# Parabolic oxidation constant as a measurement of oxidant permeability

In diffusion-limited growth, the parabolic constant $B$ in $x^2=Bt$ measures the product of the oxidant's diffusivity $D$ and Henry constant $S$ in the oxide. An oxide with one interior plane of sites already gives this result.

## Premises

Steam at pressure $p$ oxidises silicon by

$$\mathrm{Si + 2\,H_2O \to SiO_2 + 2\,H_2}.$$

- Water dissolves and moves as intact molecules. At the gas side its concentration is $C_0=Sp$.
- The reaction at the silicon consumes every arriving molecule, so the concentration there is zero.
- The concentration profile is steady at each oxide thickness $x$, and the hydrogen does not affect transport.
- With $n$ SiO₂ units per unit volume of oxide, growth consumes $N_1=2n$ water molecules per unit volume.

## One interior plane

Let planes 0, 1 and 2 be a distance $a$ apart, so that $x=2a$. Plane 0 faces the gas and plane 2 the silicon. A molecule hops to each neighbouring plane at rate $\Gamma$. Its mean square displacement is $2\Gamma a^2t=2Dt$, hence $D=\Gamma a^2$.

A plane holds $aC_j$ molecules per unit area. In the steady state the two net fluxes are equal:

$$J=a\Gamma(C_0-C_1)=a\Gamma(C_1-0).$$

Therefore $C_1=C_0/2$ and

$$J=\frac{a\Gamma C_0}{2}=\frac{DSp}{x}.$$

The oxide grows at the rate $dx/dt=J/N_1$, so

$$x\frac{dx}{dt}=\frac{DSp}{N_1}.$$

## Comparison with the general statement

For $M$ hops across the oxide, $x=Ma$. Equal fluxes make the profile linear, $C_j=C_0(1-j/M)$, and $J=a\Gamma C_0/M=DSp/x$. This is also Fick's law for a continuous oxide with the same boundary values. The one-plane model thus has the general growth law at its own thickness.

Treating $x$ as continuous and integrating from $x(0)=0$ gives

$$x^2=Bt,\qquad B=\frac{2DSp}{N_1},\qquad DS=\frac{N_1B}{2p}.$$

With $N_1$ and $p$ known, a measured $B$ fixes the permeability $DS$, but not $D$ and $S$ separately: halving $D$ and doubling $S$ leaves $B$ unchanged. Using $n$ in place of $N_1=2n$ would halve the inferred permeability.

## Activation energy

Let $\Gamma=\Gamma_0e^{-E_m/k_BT}$ and $S=S_0e^{-\Delta H/k_BT}$, where $E_m$ is the migration energy. The heat of solution $\Delta H$ is the enthalpy change per molecule on dissolving, negative if heat is released. With $p$, $a$, $N_1$, $\Gamma_0$ and $S_0$ independent of temperature,

$$E_B=-k_B\frac{d\ln B}{d(1/T)}=E_m+\Delta H.$$

## Numbers for the model

The conditions are 1000 °C and 100 kPa of steam. The assumed parameters are:

| Parameter | Assumed value |
|---|---|
| $a$ | 0.5 nm |
| $\Gamma_0$ | 2 × 10⁹ s⁻¹ |
| $E_m$ | 1.0 eV |
| $S_0$ | 5 × 10¹³ cm⁻³ Pa⁻¹ |
| $\Delta H$ | −0.2 eV |
| $n$ | 2.2 × 10²² cm⁻³ |

They give:

| Result | Value |
|---|---|
| $D$ | 5.50 × 10⁻¹⁰ cm² s⁻¹ |
| $S$ | 3.10 × 10¹⁴ cm⁻³ Pa⁻¹ |
| $DS$ | 1.70 × 10⁵ cm⁻¹ s⁻¹ Pa⁻¹ |
| $B$ | 77.4 nm² s⁻¹ |
| $x$ after 3600 s | 528 nm |

At 900 °C and the same pressure, $B$ is 41.6 nm² s⁻¹. The two constants return $E_B=$ 0.80 eV, which equals $E_m+\Delta H$. It lies below $E_m$ because dissolution releases heat in this model.

The sum $E_B=E_m+\Delta H$ is a sum of slopes when the natural logarithms of $D$, $S$ and $B$, each relative to its value at 1000 °C, are plotted against inverse temperature. The pressure is held at 100 kPa and the other parameters are those of the table. Towards lower temperature $D$ falls while $S$ rises, so $B$ falls less steeply than $D$.

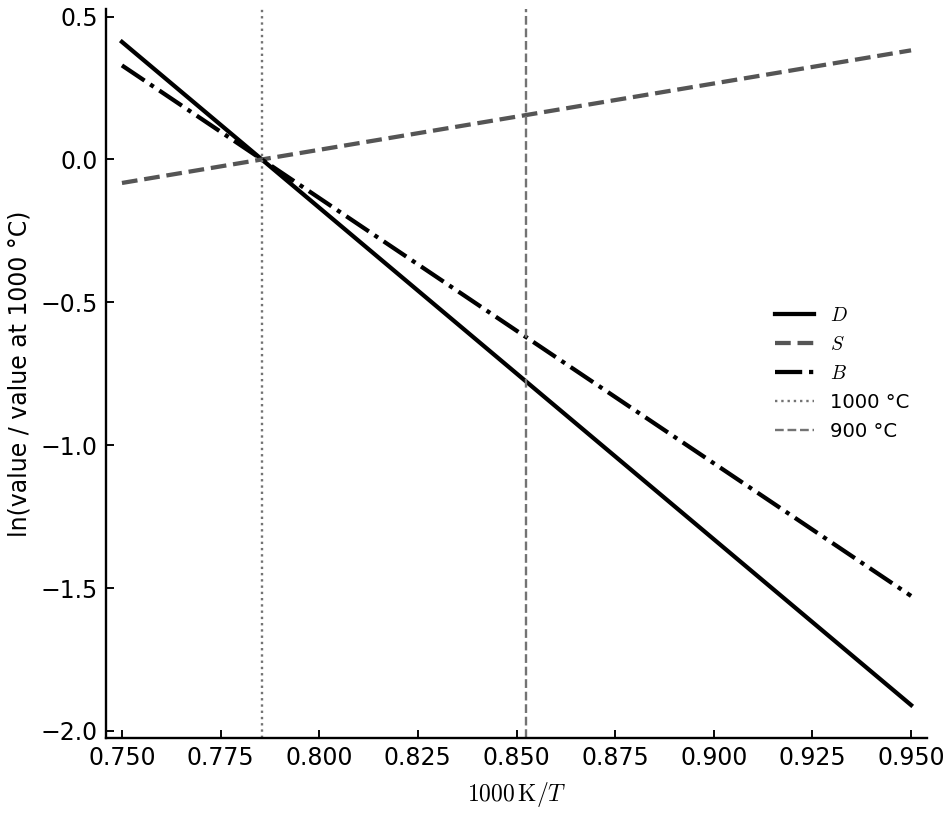

